Retarded resonance interaction and cooperative linewidths of two identical atoms

Result

Two identical atoms A and B rest in free space a distance R apart and share one electronic excitation. Each atom has an s ground state and a threefold degenerate p level at the excitation energy ħω₀. With d the transition dipole moment from the ground state to one Cartesian component of the p level, define in SI units

k = ω₀/c = 2π/λ,   x = kR,   C₃ = d²/(4πε₀),   Γ = d²k³/(3πε₀ħ) = 4C₃k³/(3ħ).   (1)

Here λ is the transition wavelength and Γ is the width of an isolated excited atom. A width means the decay rate of a population, which equals the full width at half maximum of the Lorentzian line in angular frequency.

Coupling to the electromagnetic field splits the six singly excited states into four levels. Two are Σ levels, with the transition dipoles along the interatomic axis. Two are doubly degenerate Π levels, with the dipoles perpendicular to it. In every formula the upper sign belongs to the state that is symmetric under exchange of the excitation between the atoms, and the lower sign to the antisymmetric state. This sign is not the reflection label of molecular term symbols. The energy shifts, measured from ħω₀, are

V_Σ± = ∓(2C₃/R³)(cos x + x sin x),   (2)

V_Π± = ±(C₃/R³)(cos x + x sin x − x² cos x),   (3)

and the widths are

Γ_Σ± = Γ[1 ± 3(sin x − x cos x)/x³],   (4)

Γ_Π± = Γ[1 ± (3/2)(sin x/x + cos x/x² − sin x/x³)].   (5)

For x ≪ 1 the shifts reduce to the static resonance interactions ∓2C₃/R³ and ±C₃/R³, multiplied by the leading retardation factors 1 + x²/2 for Σ and 1 − x²/2 for Π. For x ≫ 1 they oscillate with R, with envelopes that fall as 1/R² for Σ and as 1/R for Π. The range of validity is set by the following five premises.

Premises

1. Atoms. Each atom has the ground state g and the excited states e_j, with j = 1, 2, 3. Spin and other levels are omitted. Both atoms use the same Cartesian axes, and axis 3 points from A to B. Phases are chosen so that the components of the dipole operator have the elements ⟨e_j|d_l|g⟩ = d δ_jl with d real. By parity the dipole operator has no elements within the ground level or within the p level.

2. Geometry. The positions r_A and r_B are fixed. The atoms are neutral and small compared with both R and λ, so their charge clouds do not overlap and each couples to the field as an electric dipole.

3. Field. The field is initially in its vacuum state. The coupling is taken in the multipolar (Power–Zienau–Woolley) form,

H′ = −d_A·E(r_A) − d_B·E(r_B),   (6)

where d_A and d_B are the dipole operators and E is the transverse displacement field divided by ε₀. In this form there is no separate Coulomb term between non-overlapping neutral atoms: their interaction is carried by (6). In a quantisation volume L³,

E(r) = i Σ_modes b_q u [a exp(iq n·r) − a† exp(−iq n·r)],   b_q² = ħcq/(2ε₀L³).   (7)

A mode has the wavenumber q, the unit propagation vector n, one of two real unit polarisation vectors u perpendicular to n, and the annihilation operator a.

4. Order. H′ is treated to second order in the pole (Weisskopf–Wigner) approximation. Let |Aj⟩ denote the state with A in e_j, B in g and no photon, and let |Bj⟩ be the state with the roles exchanged. These six states evolve under the effective Hamiltonian ħω₀ + W, with

⟨f|W|i⟩ = Σ_m ⟨f|H′|m⟩⟨m|H′|i⟩/(ħω₀ − E_m + i0).   (8)

The sum runs over intermediate states m of unperturbed energy E_m, and the infinitesimal +i0 selects outgoing photons. Because the denominators are taken at the unperturbed energy, the elements of W/ħ are required to be small in modulus compared with both ω₀ and c/R.

5. Regularisation. Integrals over q carry the convergence factor exp(−ηq), and the length η tends to zero at the end. Real shifts that belong to a single atom are absorbed into ω₀ before this limit is taken. Energies are measured from the ground level of the pair.

Derivation

Step 1. The two paths that transfer the excitation

By (6) and (7), an atom at r that changes between g and e_j, in either direction, and emits a photon contributes the matrix element i d b_q u_j exp(−iq n·r). An atom that changes between g and e_l and absorbs the photon contributes −i d b_q u_l exp(iq n·r). The product is d² b_q² u_j u_l times a phase factor that contains the vector from the emitter to the absorber.

Two kinds of intermediate state connect |Aj⟩ with |Bl⟩.

(a) Atom A falls to g and emits, then B absorbs and rises to e_l. The intermediate state has both atoms in g and one photon, so the denominator in (8) is ħc(k − q) + i0. The phase factor is exp(iqRn₃).

(b) Atom B rises to e_l and emits, then A absorbs and falls to g. The intermediate state has both atoms excited and one photon, with energy 2ħck + ħcq. The denominator is −ħc(k + q), and the phase factor is exp(−iqRn₃).

On adding the two paths and inserting b_q², the factor ħc cancels:

⟨Bl|W|Aj⟩ = Σ_modes [d²q/(2ε₀L³)] u_j u_l [exp(iqRn₃)/(k − q + i0) − exp(−iqRn₃)/(k + q)].   (9)

Step 2. Polarisations and directions

The two polarisation vectors and n form an orthonormal basis, so the sum of u_j u_l over polarisations is δ_jl − n_j n_l. For large L the sum over wave vectors becomes [L³/(2π)³] ∫ q² dq ∫ dΩ, where dΩ is the element of solid angle of n.

The phase factors do not depend on the azimuth of n about axis 3. For j ≠ l the product n_j n_l averages to zero over this azimuth, so the transfer conserves the index j. For j = l put μ = n₃. The azimuthal average of 1 − n_j² is 1 − μ² for j = 3, the Σ case, and (1 + μ²)/2 for j = 1 or 2, the Π case. Both weights are even in μ, so each phase factor can be replaced by cos(yμ), with y = qR. The averages over all directions are therefore

T_Σ(y) = (1/2) ∫ (1 − μ²) cos(yμ) dμ,   T_Π(y) = (1/4) ∫ (1 + μ²) cos(yμ) dμ,   (10)

with μ running from −1 to 1. Direct integration gives (1/2) ∫ cos(yμ) dμ = sin y/y. Two integrations by parts give (1/2) ∫ μ² cos(yμ) dμ = sin y/y + 2 cos y/y² − 2 sin y/y³. Hence

T_Σ(y) = 2(sin y − y cos y)/y³,   T_Π(y) = sin y/y + cos y/y² − sin y/y³.   (11)

At y = 0 both integrals in (10) equal 2/3.

The constant factors combine to 4πd²/[2ε₀(2π)³] = C₃/π. Write M for the transfer element ⟨Bj|W|Aj⟩, and let M and T carry the label Σ or Π as needed. Then

M = (C₃/π) ∫₀^∞ q³ T(qR) [1/(k − q + i0) − 1/(k + q)] dq.   (12)

Interchanging A and B reverses the sign of the phases, which leaves (10) unchanged. Thus ⟨Aj|W|Bj⟩ equals the same M.

Step 3. The diagonal elements

If A emits the photon and reabsorbs it, the phase factor is 1. The angular average is then (2/3)δ_jl, and the contribution to ⟨Aj|W|Aj⟩ is

(2C₃/3π) ∫₀^∞ q³ dq/(k − q + i0).

By the Sokhotski–Plemelj formula, the imaginary part of 1/(k − q + i0) is −πδ(k − q). The imaginary part of the contribution is therefore −(2/3)C₃k³, which is −ħΓ/2 with Γ as defined in (1).

The remaining diagonal process is the virtual excitation and de-excitation of the ground-state atom B. Its denominator −ħc(k + q) does not vanish, so it is real. The real parts of both processes are independent of R and of j, and premise 5 absorbs them. The same holds with A and B exchanged, so

⟨Aj|W|Aj⟩ = ⟨Bj|W|Bj⟩ = −iħΓ/2.   (13)

Without the second atom the excited amplitude would decay as exp(−Γt/2) and the population as exp(−Γt). This identifies Γ as the one-atom width.

Step 4. The integral over wavenumbers

The bracket in (12) equals 2q/(k² − q² + i0). With y = qR and x = kR,

M = [2C₃/(πR³)] ∫₀^∞ y⁴ T(y) dy/(x² − y² + i0).   (14)

To separate the two exponentials contained in T, introduce the polynomials

P_Σ(y) = 2(1 − iy),   P_Π(y) = y² + iy − 1.   (15)

For real y, comparison with (11) shows that y³T(y) is the imaginary part of P(y) exp(iy), and P(−y) is the complex conjugate of P(y). Thus

y³T(y) = [P(y) exp(iy) − P(−y) exp(−iy)]/(2i).   (16)

Equation (14) becomes M = [C₃/(iπR³)](I₁ − I₂), where

I₁ = ∫₀^∞ y P(y) exp(iy) dy/(x² − y² + i0),

I₂ = ∫₀^∞ y P(−y) exp(−iy) dy/(x² − y² + i0).

Both integrands carry the convergence factor exp(−ηy/R). Their poles lie at y = x + i0, in the first quadrant, and at y = −x − i0, in the third.

In I₁ rotate the path to the positive imaginary axis, y = is. The arc at infinity contributes nothing, because exp(iy) and the convergence factor together decay exponentially in every direction of the first quadrant. The rotation crosses the pole at x + i0. On the imaginary axis the factor exp(−s) makes the integral converge absolutely, so η may be set to zero. The residue is then −P(x) exp(ix)/2, and since y dy = −s ds the residue theorem gives

I₁ = −iπP(x) exp(ix) − J,   J = ∫₀^∞ s P(is) exp(−s) ds/(x² + s²).

In I₂ rotate the path to the negative imaginary axis, y = −is. The arc again contributes nothing, and the fourth quadrant contains no pole. Here P(−y) = P(is), exp(−iy) = exp(−s) and y dy = −s ds, so I₂ = −J.

The integral J cancels in the difference, which leaves M = −(C₃/R³)P(x) exp(ix). Written out,

M_Σ = −(2C₃/R³)(1 − ix) exp(ix),   M_Π = (C₃/R³)(1 − ix − x²) exp(ix).   (17)

The factor exp(ix) = exp(iω₀R/c) is the phase that an oscillation at ω₀ accumulates during the light travel time R/c.

Step 5. Shifts and widths

By Steps 2 and 3, W separates into three 2 × 2 blocks, one for each j. Each block has both diagonal elements equal to −iħΓ/2 and both off-diagonal elements equal to M. Its eigenvectors and eigenvalues are therefore

|j, ±⟩ = (|Aj⟩ ± |Bj⟩)/√2,   W_± = −iħΓ/2 ± M.   (18)

The blocks j = 1 and j = 2 are identical, which gives the twofold degeneracy of the Π levels. Write W_± = V_± − iħΓ_±/2. The amplitude of an eigenstate then evolves as exp[−i(ω₀ + V_±/ħ)t − Γ_± t/2], so V_± is its shift and Γ_± its width:

V_± = ±Re M,   Γ_± = Γ ∓ (2/ħ) Im M.   (19)

The real part of (1 − ix) exp(ix) is cos x + x sin x. The additional term −x² exp(ix) in M_Π adds −x² cos x. Inserting these real parts in (19) proves (2) and (3).

For the imaginary part, (16) gives Im M = −(C₃/R³)x³T(x) = −C₃k³T(x). Since C₃k³ = 3ħΓ/4 by (1),

Γ_± = Γ[1 ± (3/2)T(x)].   (20)

With the functions (11), this proves (4) and (5).

Consequences

Interference and bounds on the widths. The widths also follow from the emitted radiation. By Step 1, the matrix element for emission from |j, ±⟩ into one mode is the sum of one term from each atom, and its squared modulus is d² b_q² u_j² [1 ± cos(qRn₃)]. Fermi's golden rule sets q = k and gives

Γ_± = (3Γ/8π) ∫ (1 − n_j²)[1 ± cos(xn₃)] dΩ.   (21)

By (10) this is again (20), so the change of width is the interference term between the waves from the two atoms. For x > 0 the integrand of (21) is non-negative and not identically zero, so both widths are positive. Their sum is 2Γ, and hence each lies strictly between 0 and 2Γ. A level with a width above Γ is called superradiant, and one with a width below Γ subradiant. The symmetric state is the superradiant one where T(x) > 0 and the subradiant one where T(x) < 0.

Near zone. The power series of the sine and cosine give

cos x + x sin x = 1 + x²/2 − x⁴/8 + …,

cos x + x sin x − x² cos x = 1 − x²/2 + 3x⁴/8 + ….

Therefore

V_Σ± = ∓(2C₃/R³)[1 + x²/2 + O(x⁴)],   V_Π± = ±(C₃/R³)[1 − x²/2 + O(x⁴)].   (22)

The prefactors are the expectation values in the states (18) of the electrostatic dipole–dipole operator (d_A·d_B − 3d_A3 d_B3)/(4πε₀R³). Retardation thus begins at second order in x, strengthening the Σ interaction and weakening the Π interaction.

In the same limit (3/2)T_Σ = 1 − x²/10 + O(x⁴) and (3/2)T_Π = 1 − x²/5 + O(x⁴). The symmetric widths approach 2Γ, while the antisymmetric widths fall as Γx²/10 for Σ and Γx²/5 for Π. Because C₃/R³ = 3ħΓ/(4x³), premise 4 restricts these expansions to x³ ≫ Γ/ω₀.

Far zone. For x ≫ 1 the highest power of x in each of (2) to (5) gives

V_Σ± ≈ ∓(3ħΓ/2) sin x/x²,   Γ_Σ± − Γ ≈ ∓3Γ cos x/x²,

V_Π± ≈ ∓(3ħΓ/4) cos x/x,   Γ_Π± − Γ ≈ ±(3Γ/2) sin x/x.   (23)

These are the 1/R² and 1/R envelopes stated at the outset. For each symmetry, the shift and the change of width oscillate a quarter of a period apart. At any x, (17) gives

|M_Σ| = (2C₃/R³)√(1 + x²),   |M_Π| = (C₃/R³)√(1 − x² + x⁴).   (24)

Neither modulus has a zero, so by (19) the shift and the change of width of a level cannot vanish at the same distance.

Numerical illustration

Consider two rubidium atoms in optical tweezers about one wavelength apart, each represented by the model atom of premise 1. The model has an assumed transition wavelength λ = 800 nm and an assumed one-atom width Γ/2π = 6 MHz. The results below belong to this model and are not data for rubidium. The tweezers are taken to fix the separation at R = 900 nm and to leave the atomic levels unchanged.

Then R/λ = 1.125 and x = 7.07. Equation (1) gives d = 3.09 ea₀, where e is the elementary charge and a₀ the Bohr radius. The static energy scale is C₃/(hR³) = 12.7 kHz, with h = 2πħ.

By (24), |M_Σ| = 0.0303 ħΓ and |M_Π| = 0.105 ħΓ, so no element of W/ħ exceeds Γ in modulus. The ratios Γ/ω₀ = 1.6 × 10⁻⁸ and ΓR/c = 1.1 × 10⁻⁷ then show that premise 4 is satisfied.

Equations (2) to (5) give the following values. The static shift is the prefactor in (22).

Level | Static shift/h (kHz) | Retarded shift/h (kHz) | Width/2π (MHz)
Σ, symmetric | −25.5 | −145 | 5.78
Σ, antisymmetric | 25.5 | 145 | 6.22
Π, symmetric | 12.7 | −377 | 7.01
Π, antisymmetric | −12.7 | 377 | 4.99

Retardation multiplies the static Σ shift by 5.71 and the static Π shift by −29.6. The Π shift has thus changed sign, and it exceeds the Σ shift in magnitude, whereas its static value is half as large as that of Σ.

The retarded shifts change sign repeatedly as the atoms move apart, while the static shifts keep their signs and die away as 1/R³. The figure shows both for the symmetric levels as functions of R, at fixed λ = 800 nm and Γ/2π = 6 MHz, with the separation R = 900 nm marked. At large R the Π oscillation, with its 1/R envelope, outlasts the Σ oscillation, whose envelope falls as 1/R².

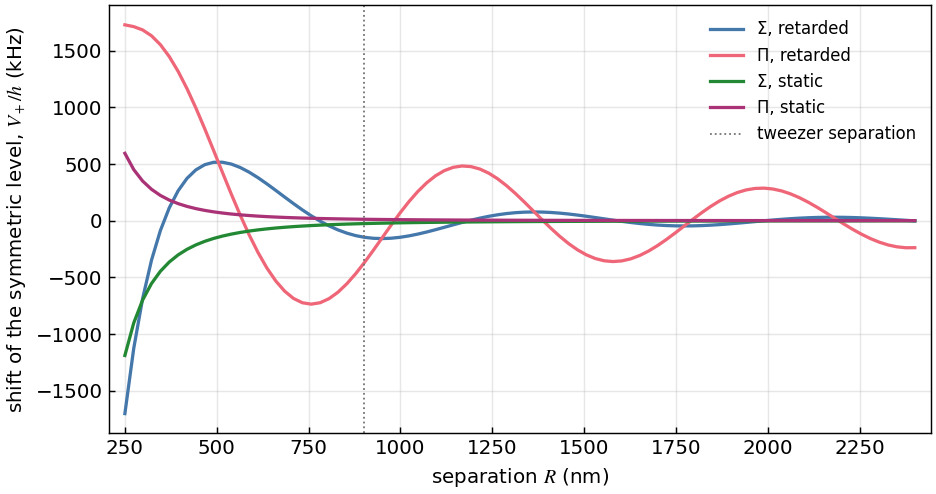

At this distance T_Σ is negative and T_Π is positive. The symmetric Σ state is therefore subradiant, while the symmetric Π state is superradiant. The Π lifetimes are 22.7 ns for the symmetric state and 31.9 ns for the antisymmetric state, against 26.5 ns for one model atom. The splitting of the Π levels, 2|V_Π±|/h = 755 kHz, is smaller than either of their widths, so the two lines overlap.